# Half-integer rotor functions: limits and scaling for a $^2\Pi_{1/2}$ state, $J=1/2$

**Conventions.** $D^J_{M\Omega}(\phi,\theta,\chi)=e^{-iM\phi}d^J_{M\Omega}(\theta)e^{-i\Omega\chi}$, angular momenta are in units of $\hbar$, and $C$ denotes a Clebsch–Gordan coefficient. Body-fixed spin kets are the space-fixed ones rotated by $(\phi,\theta,\chi)$.

## 1. Rotor functions

Inverting the rotation gives
$$|SM_S\rangle=\sum_\Sigma D^{S*}_{M_S\Sigma}|S\Sigma\rangle .$$
Coupling to $D^{N*}_{M_N\Lambda}$ with integer $N$ gives, for $\Omega=\Lambda+\Sigma$,
$$\sum_{M_N,M_S}C^{JM}_{NM_N,SM_S}D^{N*}_{M_N\Lambda}D^{S*}_{M_S\Sigma}=C^{J\Omega}_{N\Lambda,S\Sigma}D^{J*}_{M\Omega}.$$

For $S=1/2$, $J$ and $\Omega$ are half-integer. Under $\chi\to\chi+2\pi$, both $D^{J*}_{M\Omega}$ and $|S\Sigma\rangle$ change sign, so their product is single valued.

Take $0\le\phi<2\pi$, $0\le\theta\le\pi$, $0\le\chi<4\pi$. The $\chi$ integral vanishes unless $\Omega=\Omega'$. Then $M-M'$ is an integer, and the $\phi$ integral requires $M=M'$. Orthogonality of the $d^J$ completes
$$\int D^{J*}_{M\Omega}D^{J'}_{M'\Omega'}\,d\phi\,\sin\theta\,d\theta\,d\chi=\frac{16\pi^2}{2J+1}\delta_{JJ'}\delta_{MM'}\delta_{\Omega\Omega'} .$$

Between normalised functions, the amplitude of $\Omega$ in the state $N$ is therefore $\sqrt{(2N+1)/(2J+1)}\;C^{J\Omega}_{N\Lambda,S\Sigma}$.

## 2. Dimensional analysis

Take the model $H/hc=B(\mathbf N^2-\Lambda^2)+AL_zS_z$ in the block $\Lambda=1$, with $B>0$ and $A$ in wavenumbers. Then $E/(hcB)$ depends on $J$ and $Y=A/B$. Set
$$x=J+\tfrac12,\qquad s=\sqrt{x^2-1},\qquad \delta=Y-2 .$$

For $J>1/2$, the amplitudes for $N=x-1$ and $N=x$ give, in the order $\Omega=1/2,3/2$,
$$\frac{H}{hcB}=\begin{pmatrix}s^2-\delta/2&-s\\-s&s^2+\delta/2\end{pmatrix}.$$
The lower level and its $\Omega=3/2$ weight are
$$\frac{E_-}{hcB}=s^2-\sqrt{\frac{\delta^2}{4}+s^2},\qquad w=\frac12\left(1-\frac{\delta}{\sqrt{\delta^2+4s^2}}\right).$$

## 3. Regimes for $J>1/2$

Expanding the roots gives:

| Regime | $E_-/(hcB)$ | $w$ |
|---|---|---|
| $Y\to+\infty$, fixed $J$ | $s^2-\delta/2-s^2/\delta$ | $s^2/\delta^2$ |
| $Y\to0$, fixed $J$ | $x^2-x-1+Y/(2x)$ | $(x+1)/(2x)-s^2Y/(4x^3)$ |
| $J\to\infty$, fixed $Y$ | $s^2-s-\delta^2/(8s)$ | $1/2-\delta/(4s)$ |

For $Y\to-\infty$, replace $\delta$ by $\lvert\delta\rvert$ in the first energy; the weight becomes $1-s^2/\delta^2$.

The root has branch points at $\delta=\pm2is$. The first and third expansions therefore meet at $\lvert\delta\rvert=2s$, the crossover
$$J_c=\sqrt{1+\delta^2/4}-\tfrac12 .$$
The same points lie at $\lvert Y\rvert=2x$, which bounds the expansion about $Y=0$.

## 4. The small-$J$ limit: $J=1/2$

Here $\Omega=3/2$ is forbidden by $\Omega\le J$, and $N=0$ by $N\ge\Lambda$. The state $N=1$ has amplitude $\sqrt{3/2}\sqrt{2/3}=1$ in $\Omega=1/2$. Hence, for every $Y$,
$$w=0,\qquad E/hc=B-A/2 .$$
Neither expression has a further correction in $Y$.

## 5. Numbers

For a model $^2\Pi$ radical, assume $B=$ 2 cm$^{-1}$ and $A=$ 120 cm$^{-1}$, so $Y=$ 60.

- **$J=1/2$:** $E/hc=$ −58 cm$^{-1}$; the squared norm of $D^{1/2}_{M\Omega}$ is $8\pi^2=$ 79.0.
- **$J=3/2$:** $w=$ 8.89 × 10⁻⁴, against 8.92 × 10⁻⁴ from $s^2/\delta^2$.
- **Crossover:** $J_c=$ 28.5, with $J$ treated as a continuous parameter.

$J$ is varied continuously at fixed $Y=$ 60, and the full weight $w$ is plotted with its leading form $s^2/\delta^2$. The two agree at small $J$ and separate around $J_c$, beyond which $w$ levels off towards $1/2$ while $s^2/\delta^2$ keeps growing.

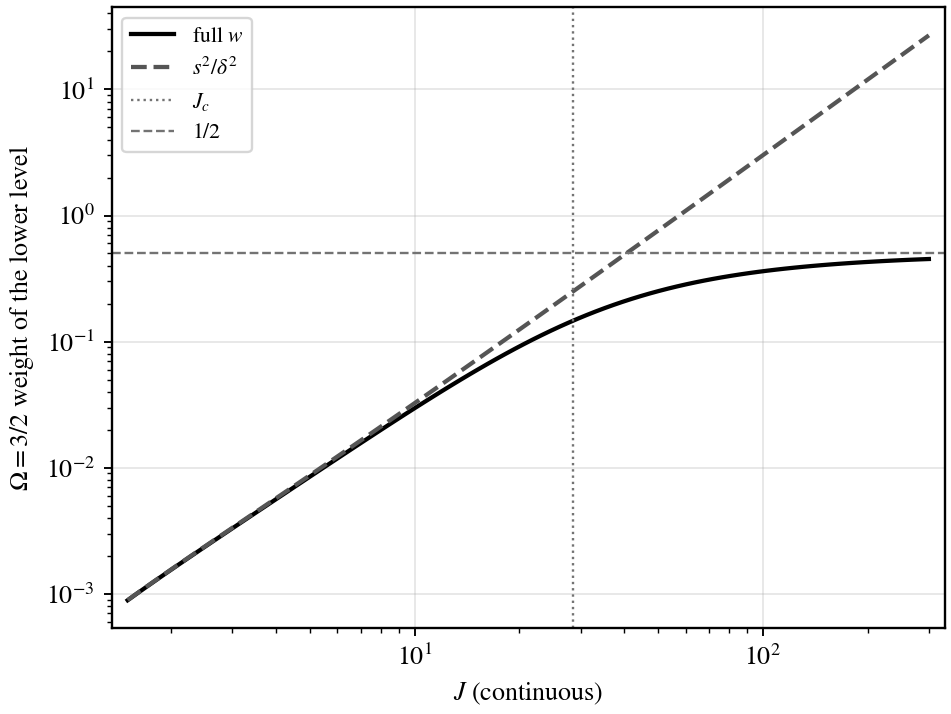

**Answer:** in this model, $J=1/2$ is a pure $\Omega=1/2$, $N=1$ state at every $A/B$; for finite $A/B$, mixing begins at $J=3/2$.